\section{Reading the stiffness of a van der Waals contact from its transmission spectrum}

A multilayer graphene film rests on silicon dioxide, held by van der Waals forces. Three quantities are sought from a spectrum of transmitted vibrational energy: the contact stiffness, the acoustic impedance of the film and the thermal conductance of one phonon channel.

\subsection{The data}

A longitudinal pulse travels through the film along its normal and meets the oxide. The readings $t_i$ are the transmitted fractions of the incident energy at frequencies $f_i$, taken before any echo from an outer face returns. They are made for the exercise and rounded to three decimals.

\begin{center}
\begin{tabular}{ccc}
$f_i$ (THz) & reading $t_i$ & fitted $t$ (derived below)\\ \hline
0.1 & 0.943 & 0.942\\
0.2 & 0.867 & 0.871\\
0.3 & 0.777 & 0.773\\
0.4 & 0.666 & 0.668\\
0.5 & 0.573 & 0.569\\
0.6 & 0.479 & 0.482
\end{tabular}
\end{center}

The errors of the $t_i$ are independent, with standard uncertainty $\sigma_t$ = 0.004. One further reading, also made for the exercise, is the real part of the reflected displacement amplitude at the lowest frequency: $-$0.15, with standard uncertainty 0.02. The incident amplitude is one, and phases refer to the interface.

The oxide impedance is an assumed parameter of the model, $Z_2$ = 13 GPa\,ps/nm, with an assumed relative standard uncertainty $u_Z$ = 0.02. The unit GPa\,ps/nm is the same as MPa\,s/m.

\subsection{The model}

Film (medium 1, $x<0$) and oxide (medium 2, $x>0$) are lossless, linear elastic half-spaces without dispersion. Each has an impedance $Z_j=\rho_j v_j$, the product of density and longitudinal sound speed. The contact is a massless layer of springs with stiffness $K$ per area. With the time factor $e^{-i\omega t'}$, where $t'$ is time and $\omega=2\pi f$, the displacements are
\begin{equation}
u_1=e^{i\omega x/v_1}+r\,e^{-i\omega x/v_1},\qquad
u_2=\tau\,e^{i\omega x/v_2}.
\end{equation}

The stress in medium $j$ is $\rho_jv_j^2\,\partial u_j/\partial x$. A massless contact carries equal stress on both faces, and this stress equals $K$ times the displacement jump:
\begin{equation}
Z_1(1-r)=Z_2\tau,\qquad K(\tau-1-r)=i\omega Z_2\tau .
\end{equation}
The first condition gives $1-r=Z_2\tau/Z_1$, the second $1+r=\tau(1-i\omega Z_2/K)$. Their sum contains $\tau$ alone, so
\begin{equation}
\tau=\frac{2Z_1}{Z_1+Z_2-i\omega Z_1Z_2/K},\qquad
r=\frac{Z_1-Z_2-i\omega Z_1Z_2/K}{Z_1+Z_2-i\omega Z_1Z_2/K}.
\end{equation}

The mean energy flux of a travelling wave with displacement amplitude $u$ is $\tfrac12 Z\omega^2|u|^2$. The transmitted fraction is therefore
\begin{equation}
t(\omega)=\frac{Z_2}{Z_1}|\tau|^2
=\frac{4Z_1Z_2}{(Z_1+Z_2)^2+(\omega Z_1Z_2/K)^2}.
\end{equation}
This is a low-pass response. The two terms in the denominator are equal at
\begin{equation}
\omega_c=\frac{K(Z_1+Z_2)}{Z_1Z_2},
\end{equation}
where $t$ has dropped to half its zero-frequency value. For $\omega\gg\omega_c$ it approaches $(4/Z_1Z_2)(K/\omega)^2$. 

\subsection{From a curve to a straight line}

The reciprocal of the transmission is linear in $\omega^2$:
\begin{equation}
\frac1t=A+B\omega^2,\qquad
A=\frac{(Z_1+Z_2)^2}{4Z_1Z_2},\qquad B=\frac14\,\frac{Z_1Z_2}{K^2}.
\end{equation}
Put $y_i=1/t_i$ and $x_i=\omega_i^2$. To first order an error $\delta t_i$ shifts $y_i$ by $-\delta t_i/t_i^2$. The standard uncertainty of $y_i$ is thus $\sigma_t/t_i^2$, and its least-squares weight is $w_i=t_i^4/\sigma_t^2$. Define
\begin{equation}
S_n=\sum_i w_ix_i^n,\qquad Y_n=\sum_i w_ix_i^ny_i,\qquad \Delta=S_0S_2-S_1^2 .
\end{equation}
With the weights held fixed, setting the derivatives of $\chi^2=\sum_i w_i(y_i-A-Bx_i)^2$ to zero gives
\begin{equation}
A=\frac{S_2Y_0-S_1Y_1}{\Delta},\qquad B=\frac{S_0Y_1-S_1Y_0}{\Delta}.
\end{equation}

The readings yield $A$ = 1.0327 and $B$ = 0.0733 ps$^2$. The minimum is $\chi^2$ = 3.6, below the number of degrees of freedom, which is four for six readings and two fitted parameters.

\subsection{Two candidate films}

Let $q=Z_1/Z_2$. The definition of $A$ becomes $(1+q)^2=4qA$, a quadratic equation with the roots
\begin{equation}
q_\pm=\left(\sqrt{A}\pm\sqrt{A-1}\right)^2,\qquad q_+q_-=1 .
\end{equation}
The transmission spectrum is the same for both roots, because $t$ does not change when $Z_1$ and $Z_2$ are exchanged and $K$ can be rescaled to keep $B$. Here $q_-$ = 0.698 and $q_+$ = 1.43.

The reflected amplitude separates them. Multiplying numerator and denominator of $r$ by the complex conjugate of the denominator, and using $(Z_1Z_2/K)^2=4Z_1Z_2B$, gives
\begin{equation}
\mathrm{Re}\,r=\frac{q^2-1+4qB\omega^2}{(1+q)^2+4qB\omega^2}.
\end{equation}
At the lowest frequency the root $q_-$ predicts −0.146 and the root $q_+$ predicts 0.200. The first differs from the reading by less than one standard uncertainty, the second by more than ten. The film is the medium of lower impedance, and $q=q_-$ from here on.

The definition of $B$ then supplies the stiffness:
\begin{equation}
Z_1=qZ_2,\qquad K=\frac{Z_2}{2}\sqrt{\frac qB}.
\end{equation}
The results are $Z_1$ = 9.07 GPa\,ps/nm and $K$ = 20.0 GPa/nm. Both rest on the assumed $Z_2$ and belong to the model. The corner frequency needs no impedance, since
\begin{equation}
\omega_c=\sqrt{\frac AB},
\end{equation}
which gives $f_c=\omega_c/2\pi$ = 0.597 THz.

The transmitted fraction $t$ is plotted against frequency for the fitted values $A$ = 1.0327 and $B$ = 0.0733 ps$^2$, together with the six readings. The curve follows the readings closely and falls to half its zero-frequency value at $f_c$, which lies almost at the highest measured frequency. Beyond the last reading, the curve is an extrapolation of the model.

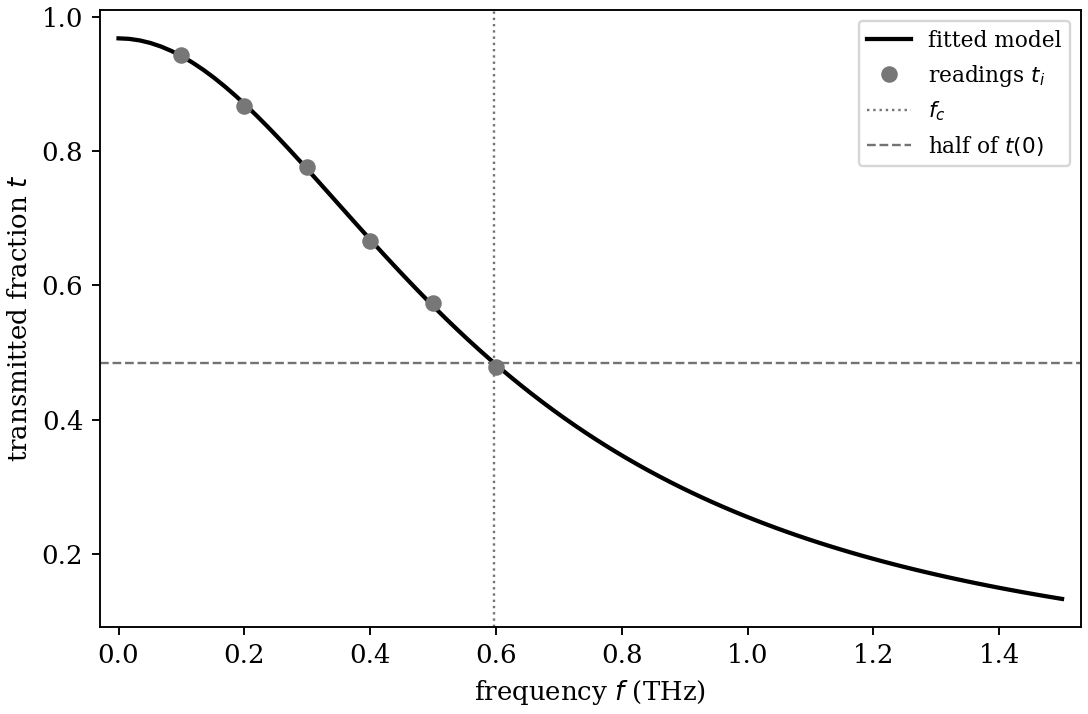

\subsection{How random errors carry through}

The fitted $A$ is a weighted sum of the reciprocal readings, $A=\sum_i a_iy_i$ with $a_i=w_i(S_2-S_1x_i)/\Delta$. Since the variance of $y_i$ is $1/w_i$, the variance of $A$ is $\sum_i a_i^2/w_i=S_2/\Delta$. The same steps for $B$ and for the product of the two errors give
\begin{equation}
V_A=\frac{S_2}{\Delta},\qquad V_B=\frac{S_0}{\Delta},\qquad C_{AB}=-\frac{S_1}{\Delta}.
\end{equation}
The standard uncertainties are 0.0037 for $A$ and 0.0009 ps$^2$ for $B$. Their correlation coefficient is −0.65: a fitted line that is raised at zero frequency tends to be less steep.

Differentiating $q_-$ gives
\begin{equation}
\delta\ln q=-\frac{\delta A}{g},\qquad g=\sqrt{A(A-1)} .
\end{equation}
The factor $1/g$ grows without bound as $A\to1$, that is, as the two impedances become equal. In this data set it is 5.44. The second-order term in $\delta A$ has the magnitude $\tfrac12(A-\tfrac12)|\delta A|/g^2$ relative to the first-order one. For a shift of one standard uncertainty this ratio is 0.029.

Because $\ln K=\ln Z_2+\tfrac12\ln q-\tfrac12\ln B-\ln2$, and the error of $Z_2$ is independent of the readings,
\begin{equation}
\left(\frac{u_K}{K}\right)^2=u_Z^2+\frac14\left(\frac{V_A}{g^2}+\frac{V_B}{B^2}+2\,\frac{C_{AB}}{gB}\right).
\end{equation}
The negative covariance lowers the sum. The readings alone contribute a relative uncertainty of 0.0076, less than the contribution $u_Z$ of the oxide impedance. For the film impedance and the corner frequency the same procedure gives
\begin{equation}
\left(\frac{u_{Z_1}}{Z_1}\right)^2=u_Z^2+\frac{V_A}{g^2},\qquad
\left(\frac{u_{\omega_c}}{\omega_c}\right)^2=\frac14\left(\frac{V_A}{A^2}+\frac{V_B}{B^2}-2\,\frac{C_{AB}}{AB}\right).
\end{equation}

\begin{center}
\begin{tabular}{lcc}
quantity & value & standard uncertainty\\ \hline
$K$ (GPa/nm) & 20.0 & 0.4\\
$Z_1$ (GPa\,ps/nm) & 9.07 & 0.26\\
$f_c$ (THz) & 0.597 & 0.004
\end{tabular}
\end{center}

\subsection{How a calibration error carries through}

Suppose that every reading is too large by the same small fraction $\varepsilon$. To first order each $y_i$ is then multiplied by $1-\varepsilon$. The weights change by a common factor, which cancels from the fit, so $A$ and $B$ are both multiplied by $1-\varepsilon$. Their ratio is unchanged, and so is $\omega_c$.

The inferred impedance and stiffness do change. From $A/g=(1+q)/(1-q)$ it follows, at fixed $Z_2$, that
\begin{equation}
\delta\ln Z_1=\frac{1+q}{1-q}\,\varepsilon,\qquad
\delta\ln K=\frac12\left(\frac{1+q}{1-q}+1\right)\varepsilon=\frac{\varepsilon}{1-q}.
\end{equation}
For the fitted $q$ the amplification factors are 5.6 for $Z_1$ and 3.3 for $K$. A calibration error enters the stiffness enlarged, while the corner frequency is protected from it.

\subsection{What the contact passes as heat}

Consider one longitudinal channel at normal incidence between two reservoirs, with classical equipartition and the elastic model applied at all frequencies. In a length $L$ of medium $j$ the number of modes travelling toward the interface in the interval $d\omega$ is $L\,d\omega/(2\pi v_j)$. Each carries the energy $k_BT$ at speed $v_j$, so the incident power is $k_BT\,d\omega/2\pi$ on either side. The transmission is equal in both directions, and the net power per temperature difference is
\begin{equation}
G_1=\frac{k_B}{2\pi}\int_0^\infty\frac{d\omega}{A+B\omega^2}
=\frac{k_B}{4\sqrt{AB}}=\frac{k_BK}{Z_1+Z_2}.
\end{equation}
The readings give $G_1$ = 1.25 × 10⁻¹¹ W/K for this channel. The form with $A$ and $B$ shows that neither $Z_2$ nor the choice of root affects the value. Its relative variance is
\begin{equation}
\left(\frac{u_{G_1}}{G_1}\right)^2=\frac14\left(\frac{V_A}{A^2}+\frac{V_B}{B^2}+2\,\frac{C_{AB}}{AB}\right),
\end{equation}
which corresponds to a relative uncertainty of 0.0051. This is smaller than that of $\omega_c$, because $C_{AB}$ is negative and enters with the opposite sign. A calibration error $\varepsilon$ changes $\ln G_1$ by $\varepsilon$, without amplification.

Stopping the integral at a frequency $\omega$ yields the fraction $(2/\pi)\arctan(\omega/\omega_c)$ of $G_1$. At $\omega=\omega_c$ this fraction is one half. In this classical channel the frequencies above the corner carry as much heat as those below it, so a thermal estimate that cuts the spectrum off at $\omega_c$ loses half of the conductance.